Dear colleague,

The Drude-Smith formula for your photoexcited silicon nanocrystal films assumes that the number of mobile carriers stays constant while the current remembers the probe field. Below I drop that assumption. The loss of carriers then raises the dc conductivity when $c<-1/2$, to first order in the loss rate, and the altered spectrum keeps the Drude-Smith form, so a good fit doesn't reveal the loss.

## The result with a constant population

Fields vary as $e^{-i\omega t}$. One kind of carrier, with charge magnitude $e$, effective mass $m$ and density $N$, responds linearly to the field $E$ inside the film. Treat the probe as a short kick at time $t_k$, after photoexcitation has ended. Let $K(s)$ be the current density at time $t_k+s$ divided by $\int E\,dt$. The conductivity is

$$\sigma(\omega)=\int_0^\infty K(s)\,e^{i\omega s}\,ds .$$

Collisions are random and independent, at rate $1/\tau$. The kick gives each carrier an extra velocity. On average a fraction $c$ of it survives the first collision, with $-1\le c\le 0$, and nothing survives the second. After a time $s$ a carrier has had no collision with probability $e^{-s/\tau}$ and one collision with probability $(s/\tau)e^{-s/\tau}$. Hence

$$K(s)=\frac{Ne^2}{m}\,e^{-s/\tau}\left(1+c\,\frac{s}{\tau}\right).$$

With $\sigma_0=Ne^2\tau/m$ and $x=\omega\tau$, the transform is

$$\sigma=\frac{\sigma_0}{1-ix}\left[1+\frac{c}{1-ix}\right],$$

and its two parts are

$$\frac{\mathrm{Re}\,\sigma}{\sigma_0}=\frac{(1+c)+(1-c)x^2}{(1+x^2)^2},\qquad
\frac{\mathrm{Im}\,\sigma}{\sigma_0}=\frac{x\,(1+2c+x^2)}{(1+x^2)^2}.$$

Four properties follow.

- **Dc value.** $\sigma(0)=\sigma_0(1+c)$.
- **Peak.** The derivative of $\mathrm{Re}\,\sigma$ with respect to $x^2$ has the sign of $-(1+3c)-(1-c)x^2$. For $c<-1/3$ there is therefore a maximum at $x_0=\sqrt{(3|c|-1)/(1+|c|)}$, with height $\sigma_0(1+|c|)^2/(8|c|)$.
- **Capacitive sign.** At low frequency $\mathrm{Im}\,\sigma\approx\sigma_0\,\omega\tau(1+2c)$, which is negative for $c<-1/2$. In the present convention a negative imaginary part is capacitive.
- **Weight.** The part of $\mathrm{Re}\,\sigma/\sigma_0$ proportional to $c$ is $c(1-x^2)/(1+x^2)^2$, the derivative of $c\,x/(1+x^2)$. It integrates to zero over all positive $x$, so $\int_0^\infty\mathrm{Re}\,\sigma\,d\omega=\pi\sigma_0/(2\tau)$ for every $c$.

## Where the assumption enters

It enters in the prefactor $Ne^2/m$ of $K(s)$. That factor counts the carriers which carry current at time $t_k+s$, whereas $N$ was counted at $t_k$. The two counts agree if no carrier is lost in between.

Now let carriers be trapped or recombine at a rate $\Gamma=1/T$, independent of their velocity and of their collisions. A lost carrier contributes no further current, and no new carriers are generated. The fraction $e^{-\Gamma s}$ survives to time $s$, so $K(s)$ is replaced by $K(s)e^{-\Gamma s}$. From here on $N$, and with it $\sigma_0$, refers to the moment of the kick. With $g=\Gamma\tau=\tau/T$,

$$\sigma_\Gamma=\frac{\sigma_0}{1+g-ix}\left[1+\frac{c}{1+g-ix}\right].$$

## The first correction

Expanding to first order in $g$ gives

$$\sigma_\Gamma-\sigma\approx-g\,\sigma_0\left[\frac{1}{(1-ix)^2}+\frac{2c}{(1-ix)^3}\right].$$

At zero frequency this becomes

$$\frac{\sigma_\Gamma(0)-\sigma(0)}{\sigma(0)}\approx-g\,\frac{1+2c}{1+c}\qquad(c>-1).$$

For $c<-1/2$ the right-hand side is positive: losing carriers raises the dc conductivity. The reason lies in the time response. The dc conductivity is the area under $K(s)$, and for negative $c$ this function changes sign at $s=\tau/|c|$. The late, negative part is the backward current. Loss has more time to act on that part than on the early forward current.

To first order the area changes by $-\Gamma\int_0^\infty sK\,ds=-\Gamma\tau\sigma_0(1+2c)$. The same first moment, multiplied by $\omega$, is the low-frequency $\mathrm{Im}\,\sigma$. A capacitive sign at low frequency and a dc conductivity raised by weak loss thus have the same condition.

The denominator $1+c$ amplifies the relative change, because the dc value is a difference between forward and backward contributions. At $c=-1$ the constant-population formula gives $\sigma(0)=0$, while the formula with loss gives $\sigma_\Gamma(0)=\sigma_0\,g/(1+g)^2$. In that limit the whole dc conductivity comes from the loss.

Loss raises the dc conductivity on the two curves with $c<-1/2$ and lowers it on the one with $c>-1/2$, while the curve for $c=-1/2$ starts out flat. Plotted against $g$ is the change of the dc value from the full formula, in units of $\sigma_0$, for four assumed values of $c$ with $\sigma_0$ held fixed.

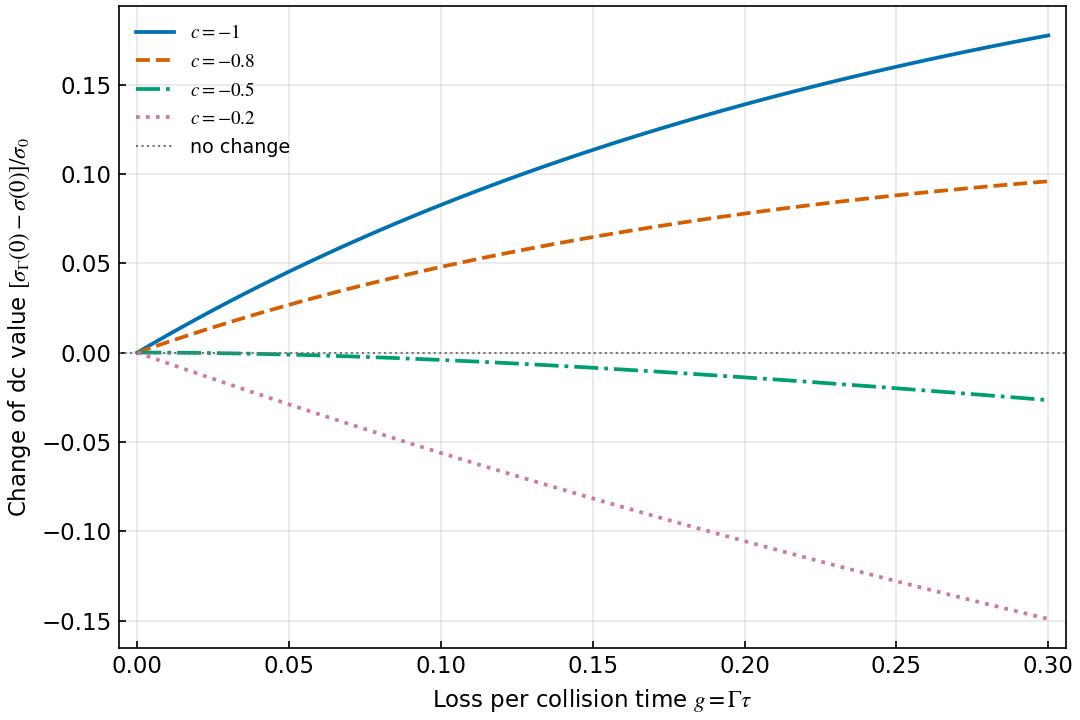

## Why the fit does not reveal it

Take the factor $1+g$ out of each denominator. The result is again a Drude-Smith formula, with parameters

$$\tau'=\frac{\tau}{1+g},\qquad c'=\frac{c}{1+g},\qquad \sigma_0'=\frac{\sigma_0}{1+g}.$$

A single spectrum taken at one kick time therefore determines the primed parameters and can't separate $g$ from $\tau$ and $c$. The earlier properties carry over with primes.

The weight is $\pi\sigma_0'/(2\tau')=\pi\sigma_0/(2\tau)$. It depends neither on $c$ nor on $\Gamma$, once the density at the kick is given.

The peak, expressed in the original variable $x=\omega\tau$, lies at

$$x_\Gamma=(1+g)\sqrt{\frac{3|c|-1-g}{1+|c|+g}}
\approx x_0\left[1+g\,\frac{3c^2-1}{(3|c|-1)(1+|c|)}\right],$$

provided that $|c|>(1+g)/3$. The first-order shift is upward for $|c|>1/\sqrt3$ and downward between $1/3$ and $1/\sqrt3$. The peak height is multiplied by

$$\left[\frac{1+g+|c|}{(1+g)(1+|c|)}\right]^2\approx1-\frac{2g|c|}{1+|c|}.$$

The capacitive sign at low frequency now requires $|c|>(1+g)/2$, so loss narrows the range of $c$ in which it appears.

## How large it is in a model film

For a model silicon nanocrystal film I assume a collision time $\tau$ = 30 fs, a negative $c$ with $|c|$ = 0.8, and a carrier lifetime $T$ = 1 ps. The numbers below belong to this model.

The small parameter is $g$ = 0.0300. Without loss, $\sigma(0)/\sigma_0$ = 0.200 and the peak lies at $\omega/2\pi$ = 4.68 THz. With loss, the dc ratio becomes 0.217. That is an increase of 8.40 %, against 9.00 % from the first-order formula. The peak moves up by 1.05 % in frequency and loses 2.57 % of its height. The dc value thus responds more strongly than the peak does.

The table repeats the calculation with the full formulas for two further assumed lifetimes, keeping $\tau$ and $c$.

| $T$ (ps) | $g$ | Rise of dc value (%) | Fitted $\lvert c'\rvert$ |
|---|---|---|---|
| 0.5 | 0.0600 | 15.7 | 0.755 |
| 1 | 0.0300 | 8.40 | 0.777 |
| 10 | 0.00300 | 0.894 | 0.798 |

Suppose you accept a dc error of 1 %. For $-1<c<-1/2$ the first-order formula then asks for a lifetime of at least

$$T_{\min}=\frac{\tau}{\delta}\,\frac{|1+2c|}{1+c},$$

where $\delta$ is the accepted relative error. For the model film this is 9.00 ps, or 300 collision times. At that lifetime the full formula gives a rise of 0.992 %, within the accepted error.

## Two ways to remove it

**Correct the fitted parameters.** Repeat the fit at several kick times $t_k$. The fitted weight is proportional to $N(t_k)$, and for a constant loss rate $N(t_k)$ falls as $e^{-\Gamma t_k}$. If $m$ stays the same, the slope of the logarithm of the weight against $t_k$ is $-\Gamma$. The relations for the primed parameters then give

$$\frac1\tau=\frac1{\tau'}-\Gamma,\qquad c=c'\,\frac{\tau}{\tau'} .$$

In the model film a fit returns $\tau'$ = 29.1 fs and $|c'|$ = 0.777. The two relations lead back to 30.0 fs and 0.800.

**Hold the readout time fixed.** Measure the current at one fixed time $t_r$ after the end of photoexcitation, and vary the kick time $t_r-s$ instead. The number of carriers present at the kick is $N(t_r-s)$, and the fraction $N(t_r)/N(t_r-s)$ of them survives to the readout. The product is $N(t_r)$, whatever $s$ is. The response is then

$$\frac{N(t_r)e^2}{m}\,e^{-s/\tau}\left(1+c\,\frac{s}{\tau}\right),$$

and its transform is the original formula with the density at readout. This argument doesn't need an exponential decay. It needs a loss that is independent of velocity and collisions, and no generation after the photoexcitation.

The kick must come after the photoexcitation, so $s$ ends at $t_r$ instead of infinity. With $a=t_r/\tau$, the missing part of the transform is at most

$$\sigma_0\int_a^\infty e^{-y}(1+|c|y)\,dy=\sigma_0\,e^{-a}\left[1+|c|(1+a)\right]$$

in magnitude, at any frequency. For a readout at $t_r$ = 0.5 ps in the model film, this bound is 8.7 × 10⁻⁷ of $\sigma_0$.

With the kick time fixed, the fitted $c'$ describes backscattering and carrier loss together. With the readout time fixed, and up to this bound, the fitted $c$ describes backscattering alone within the stated premises.